## Predicting a lifetime from a censored test with known Weibull slope

**Student:** Suppose a gate test stops with almost every device still working. I cannot read a characteristic life from it, so how can it give a survival probability for a new device?

**Lecturer:** By averaging the survival law over the characteristic life, with each value weighted by its probability after the test. We measure all times in units of a fixed reference time $\tau$, so that $t$ and its powers are pure numbers. We take three premises.

1. **Lifetime law.** The tested devices and any new device share one Weibull slope $b>0$, which is known, and one characteristic life $\eta$, which is unknown. Write $q=\eta^{-b}$. Given $q$, the lifetimes are independent, and each exceeds $t$ with probability

$$S(t\mid q)=e^{-(t/\eta)^b}=e^{-qt^b}.\tag{1}$$

2. **Observation.** Each of $n$ devices is watched until it fails or reaches a stopping time fixed in advance. Its time $t_i$ is the failure time in the first case and the stopping time in the second. The number of failures is $r$.

3. **Prior.** Before the test, $q$ has a gamma density with shape $a>0$ and rate $c>0$,

$$\pi(q)=\frac{c^a}{\Gamma(a)}\,q^{a-1}e^{-cq},\qquad q>0.\tag{2}$$

**Student:** I care about $\eta$. Why is the prior placed on $q$?

**Lecturer:** At known $b$ the map from $\eta$ to $q$ is one to one, so a distribution for either fixes that of the other. The exponent in (1) is linear in $q$, and this lets one integral do the work. For $s>0$ and $\lambda>0$, the substitution $y=\lambda q$ and the definition of the gamma function give

$$\int_0^\infty q^{s-1}e^{-\lambda q}\,dq=\frac{1}{\lambda^s}\int_0^\infty y^{s-1}e^{-y}\,dy=\frac{\Gamma(s)}{\lambda^s}.\tag{3}$$

With $s=a$ and $\lambda=c$, it shows that (2) is normalised. With $s=a+1$, it gives the prior mean $a/c$.

### The likelihood

**Student:** The devices that survive have no measured lifetime. What can they contribute?

**Lecturer:** Each supplies the observation that its lifetime exceeds $t_i$, and by (1) that has probability $e^{-qt_i^b}$. A failed device contributes the probability density of failing at $t_i$, where

$$f(t\mid q)=-\frac{\partial S}{\partial t}=b\,q\,t^{b-1}e^{-qt^b}.$$

Independence lets us multiply the contributions. Calling the whole record $D$, we obtain the likelihood

$$\mathcal L(D\mid q)=\prod_{\text{failed}}b\,q\,t_i^{b-1}e^{-qt_i^b}\prod_{\text{survived}}e^{-qt_i^b}.$$

Every device supplies an exponential, and every failure supplies one factor of $q$ besides. Collecting them,

$$\mathcal L(D\mid q)=K\,q^r e^{-qU},\qquad U=\sum_{i=1}^{n}t_i^b,\tag{4}$$

with $K=b^r\prod_{\text{failed}}t_i^{b-1}$. We call $U$ the exposure. Its sum runs over all devices, failed or not.

**Student:** You have multiplied densities by probabilities. Is that legitimate?

**Lecturer:** A failure within a short interval $dt_i$ has probability $f(t_i\mid q)\,dt_i$, so the probability of the record is (4) times the product of those intervals. The intervals do not contain $q$, and they cancel between the numerator and denominator of Bayes' theorem. The factor $K$ cancels for the same reason, and here we use the premise that $b$ is known. The survivors' factors contain $q$, so they stay.

### The posterior

**Lecturer:** Bayes' theorem now reads

$$\pi(q\mid D)=\frac{\mathcal L(D\mid q)\,\pi(q)}{\int_0^\infty\mathcal L(D\mid q')\,\pi(q')\,dq'}=\frac{q^{a+r-1}e^{-(c+U)q}}{\int_0^\infty q'^{\,a+r-1}e^{-(c+U)q'}\,dq'}.$$

Define

$$A=a+r,\qquad C=c+U.$$

By (3) the denominator equals $\Gamma(A)/C^A$, and therefore

$$\pi(q\mid D)=\frac{C^A}{\Gamma(A)}\,q^{A-1}e^{-Cq}.\tag{5}$$

The posterior is a gamma density with shape $a+r$ and rate $c+U$. The record enters through the two numbers $r$ and $U$. Since $A$ and $C$ are positive, (5) is normalised even when no device fails.

**Student:** Then your prior behaves like data that nobody took.

**Lecturer:** It enters as $a$ failures and an exposure $c$ would, and we can compute its weight. Applying (3) with $s=A+1$ and $s=A+2$ gives the mean and mean square of $q$, namely $A/C$ and $A(A+1)/C^2$. Hence

$$\bar q=\frac{A}{C},\qquad \operatorname{Var}(q)=\frac{A}{C^2}.$$

For comparison, the logarithm of (4) has derivative $r/q-U$, so for $r\ge1$ the likelihood is greatest at $\hat q=r/U$. The posterior mean splits as

$$\bar q=\frac{c}{C}\cdot\frac{a}{c}+\frac{U}{C}\cdot\frac{r}{U}.\tag{6}$$

It is a weighted average of the prior mean and the maximum-likelihood value, and the prior has weight $c/C$.

**Student:** Surely a large number of survivors pins $q$ down.

**Lecturer:** They raise $C$, which moves the posterior towards smaller $q$. But the standard deviation divided by the mean is $1/\sqrt A$, in which $C$ has cancelled. At a fixed prior, it takes more failures to reduce the relative width.

### The predictive lifetime

**Lecturer:** Let $T$ be the lifetime of a new device. The law of total probability gives

$$S_D(t)\equiv\Pr(T>t\mid D)=\int_0^\infty\Pr(T>t\mid q,D)\,\pi(q\mid D)\,dq.$$

By the first premise, $T$ is independent of the record once $q$ is given, so the first factor is (1). Inserting (5) and using (3) with $s=A$ and $\lambda=C+t^b$,

$$S_D(t)=\frac{C^A}{\Gamma(A)}\int_0^\infty q^{A-1}e^{-(C+t^b)q}\,dq=\frac{C^A}{\Gamma(A)}\,\frac{\Gamma(A)}{(C+t^b)^A}.$$

The gamma functions cancel, leaving the predictive survival probability under our three premises:

$$\boxed{S_D(t)=\left[\frac{c+U}{c+U+t^b}\right]^{a+r}}\tag{7}$$

It falls continuously from 1 at $t=0$ towards 0 as $t$ grows. Thus for each $0<p<1$ there is one time $t_p$ by which the new device has failed with probability $p$. Setting $S_D(t_p)=1-p$ gives $1+t_p^b/C=(1-p)^{-1/A}$, or

$$t_p=\left\{C\left[(1-p)^{-1/A}-1\right]\right\}^{1/b}.\tag{8}$$

**Student:** Why not put $\bar q$ into (1) and skip the integral?

**Lecturer:** That gives a different function, and we can bound the difference. With $x=t^b/C$, your proposal is $e^{-Ax}$, whereas (7) is $e^{-A\ln(1+x)}$. Integrating $1-u<1/(1+u)<1$ from $0$ to $x>0$ gives $x-x^2/2<\ln(1+x)<x$. Therefore

$$0<\ln\frac{S_D(t)}{e^{-\bar q t^b}}<\frac{Ax^2}{2}.\tag{9}$$

Your substitution understates the survival probability at every positive time. The two agree to first order in $x$, so at early times $1-S_D(t)=\bar q\,t^b+O(x^2)$.

**Student:** And if I substitute $\hat q$ instead?

**Lecturer:** Then your early failure probability is $\hat q\,t^b$ to leading order. The two coefficients differ by

$$\bar q-\hat q=\frac{aU-rc}{CU}.$$

The Bayesian prediction gives the larger early risk when $a/c>r/U$, and the smaller when $a/c<r/U$.

### What the probability refers to

**Student:** May I at least promise that no more than a fraction $p$ of a large population fails by $t_p$?

**Lecturer:** That is a different event, with its own probability. At given $q$, the population fraction failed by time $t$ is $\phi=1-e^{-qt^b}$, and $1-S_D(t)$ is the posterior mean of $\phi$. Your promise is the event $\phi\le p$. With $L=-\ln(1-p)$, this is the event $q\le L/t^b$. Integrating (5) up to that limit, with $y=Cq$, gives

$$\Pr(\phi\le p\mid D)=G\!\left(A,\frac{CL}{t^b}\right),\qquad G(A,z)=\frac{1}{\Gamma(A)}\int_0^z y^{A-1}e^{-y}\,dy.\tag{10}$$

At $t=t_p$, equation (8) makes the second argument

$$z_p=\frac{L}{e^{L/A}-1},$$

so your promise is broken with probability $1-G(A,z_p)$. To keep it with a chosen probability $g$, solve $G(A,z_g)=g$ for $z_g$ and set $CL/t^b=z_g$. The resulting credible lifetime bound is

$$t_{p,g}=\left(\frac{CL}{z_g}\right)^{1/b}.\tag{11}$$

**Student:** For $m$ new devices, I suppose I raise (7) to the power $m$. You did assume independence.

**Lecturer:** I assumed independence given $q$, and all $m$ devices share the same unknown $q$. We must multiply first and average afterwards. The conditional probability that all survive is $e^{-mqt^b}$, so the integral leading to (7) applies with $t^b$ replaced by $mt^b$:

$$\Pr(\text{all }m\text{ survive to }t\mid D)=\left[\frac{C}{C+mt^b}\right]^A.\tag{12}$$

For $m\ge2$ and $x>0$, Bernoulli's inequality gives $(1+x)^m>1+mx$. Hence (12) exceeds $S_D(t)^m$. Each survivor adds exposure, lowers the posterior mean of $q$, and raises the survival probability of the next device.

### A SiC MOSFET gate test

**Student:** Then try it with a single failure.

**Lecturer:** Take a model test of 80 SiC MOSFETs with equal gate area, held at one gate voltage and one temperature for 1000 h. We choose this duration as $\tau$. In our made-up record one gate breaks down at 400 h, and the other 79 survive to the end. We assume a slope $b$ = 1.5 and a prior with assumed shape $a$ = 1 and assumed rate $c$ = 10. The results belong to this model and refer to new devices of the same area under the same stress.

Each survivor contributes 1 to the exposure, and the failed device contributes 0.253. Thus $U$ = 79.25, $A=2$ and $C$ = 89.25. The posterior mean is $\bar q$ = 0.0224, with a relative standard deviation of 71 %. The maximum-likelihood value is $\hat q$ = 0.0126, and the prior's weight in (6) is 11.2 %.

By (7), a new device fails within 1000 h with probability 2.20 %. Substituting $\bar q$ in (1) gives 2.22 %, which is higher, as (9) requires. Substituting $\hat q$ gives 1.25 %. By (12), a fresh batch of 80 passes the same test without a failure with probability 27.8 %, whereas raising (7) to that power would give 16.8 %.

**Student:** And what lifetime do I quote for $p$ = 0.001?

**Lecturer:** Equation (8) gives the predictive lifetime. For the credible bound, integration by parts gives $G(2,z)=1-(1+z)e^{-z}$, and the choice $g$ = 0.95 leads to $z_g$ = 4.74. Multiplying each time by $\tau$ converts it to hours.

| Statement | Time (h) |
|---|---|
| Equation (1) with $q=\hat q$ gives failure probability $p$, at $t=(L/\hat q)^{1/b}$ | 185 |
| A new device has failed with predictive probability $p$, by (8) | 126 |
| The failed fraction is at most $p$ with probability $g$, by (11) | 70.8 |

At the predictive lifetime, the population fraction exceeds $p$ with posterior probability 40.6 %.

**Student:** I still suspect that everything hangs on the moment of that one breakdown, or on your prior.

**Lecturer:** At fixed $A$, equation (8) makes $t_p$ proportional to $C^{1/b}$, which settles both questions. Moving the breakdown from the very start of the test to its end raises $U$ from $n-1$ to $n$, and this lengthens $t_p$ by 0.75 %. Changing the assumed prior rate to $c$ = 100, with the same shape, lengthens it by a factor of 1.59, to 200 h, which is beyond the maximum-likelihood time. So this change of prior moves the prediction more than any change in the breakdown time within the test. With the assumed slope and our original prior, a new gate survives 126 h at the test stress with probability 0.999.

How much does the lifetime you quote depend on the prior rate? The plot shows the three times of the table against $c$ for the same record, with $a$ = 1, $b$ = 1.5, $p$ = 0.001 and $g$ = 0.95 held fixed. The predictive lifetime and the credible bound both grow as $(c+U)^{1/b}$, so they change little while $c\ll U$, and the predictive lifetime overtakes the maximum-likelihood time close to $c=aU/r$ = 79, where the prior mean equals $\hat q$.

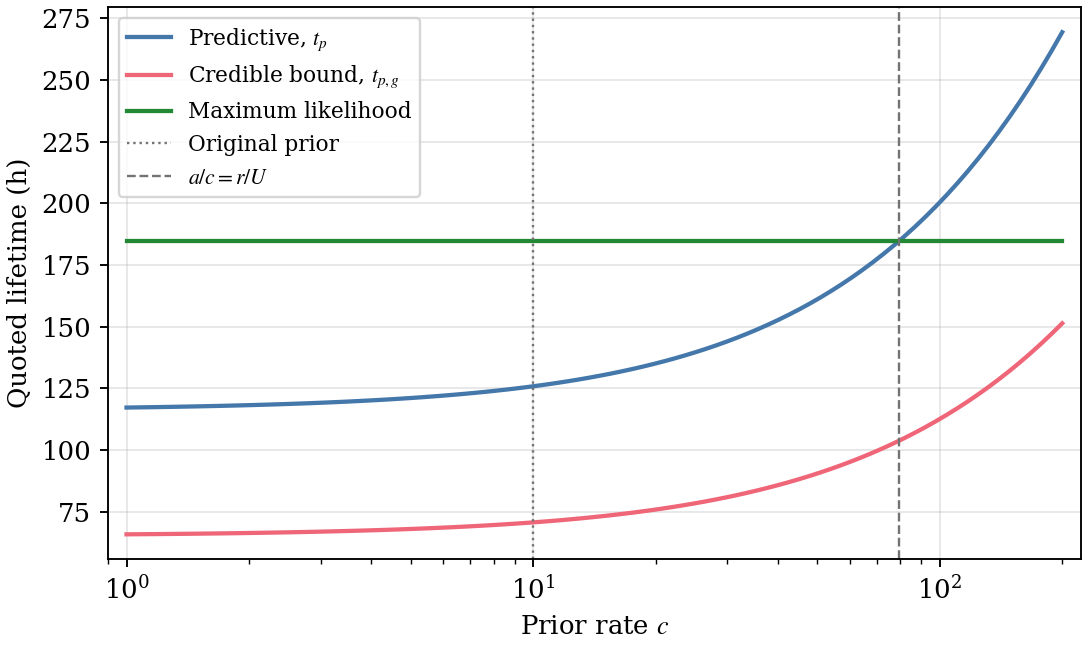

